# Competition and coexistence of two distortions

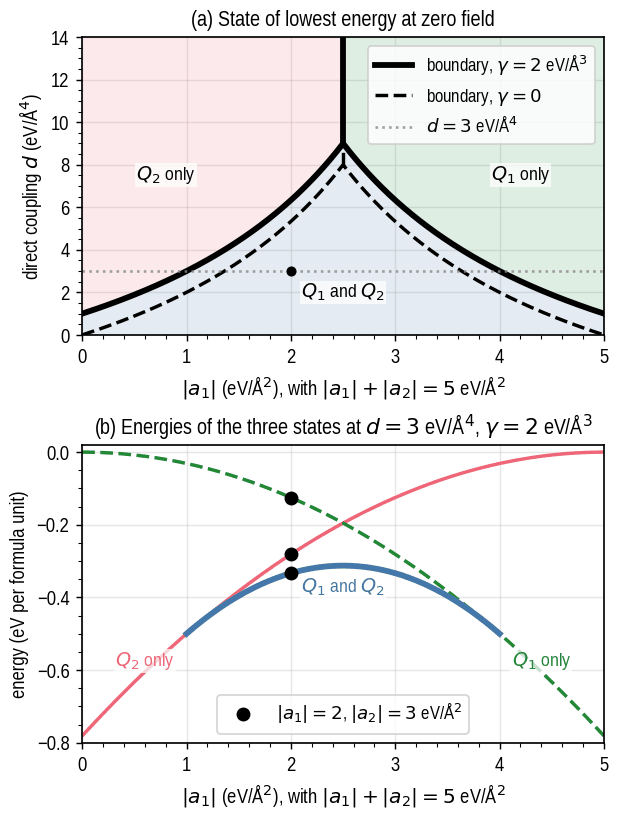

Let two nonpolar distortions of a crystal, with amplitudes $Q_1$ and $Q_2$, couple to a polar displacement $u$ that is stable by itself. A mean-field model with chosen coefficients, not fitted to a particular oxide, has the zero-field energy

$$F=-\tfrac12|a_1|Q_1^2-\tfrac12|a_2|Q_2^2+\tfrac b4(Q_1^4+Q_2^4)+\tfrac d2Q_1^2Q_2^2+\tfrac\kappa2u^2+\gamma Q_1Q_2u .$$

Minimizing over $u$ gives $u=-(\gamma/\kappa)Q_1Q_2$, so only the state with both distortions is polar. Each of the three states in panel (a) is lowest somewhere, and the slopes in panel (b) tell how one gives way to another. Since $|a_1|+|a_2|$ is fixed, along any branch of minimized energy

$$\frac{dF}{d|a_1|}=\tfrac12\,(Q_2^2-Q_1^2).$$

Follow the lowest energy from left to right. Where the blue curve leaves the red one, the two share a tangent: $Q_1$ grows from zero without a jump, and the polarization with it. At the top of the blue curve the slope vanishes and the distortions are equal. Beyond it $Q_1$ dominates, until $Q_2$ disappears, again continuously, where blue meets green.

The red and green curves cross with opposite slopes, but here the crossing lies above the blue curve and plays no part. Now increase $d$. The single-distortion energies stay fixed, because $d$ multiplies $Q_1^2Q_2^2$, while the blue curve rises and shortens. At the apex of the solid boundary in panel (a) it has shrunk to the crossing point. For larger $d$ the crossing itself is the transition: one distortion replaces the other abruptly, with no polar state between them.

The polar response delays this outcome. Eliminating $u$ replaces $d$ by $d-\gamma^2/\kappa$, which lifts the dashed boundary to the solid one. Their vertical separation, with $\gamma=2$ eV/Å$^3$, gives $\kappa=4$ eV/Å$^2$. Between the two boundaries, the distortions coexist only because the crystal can polarize.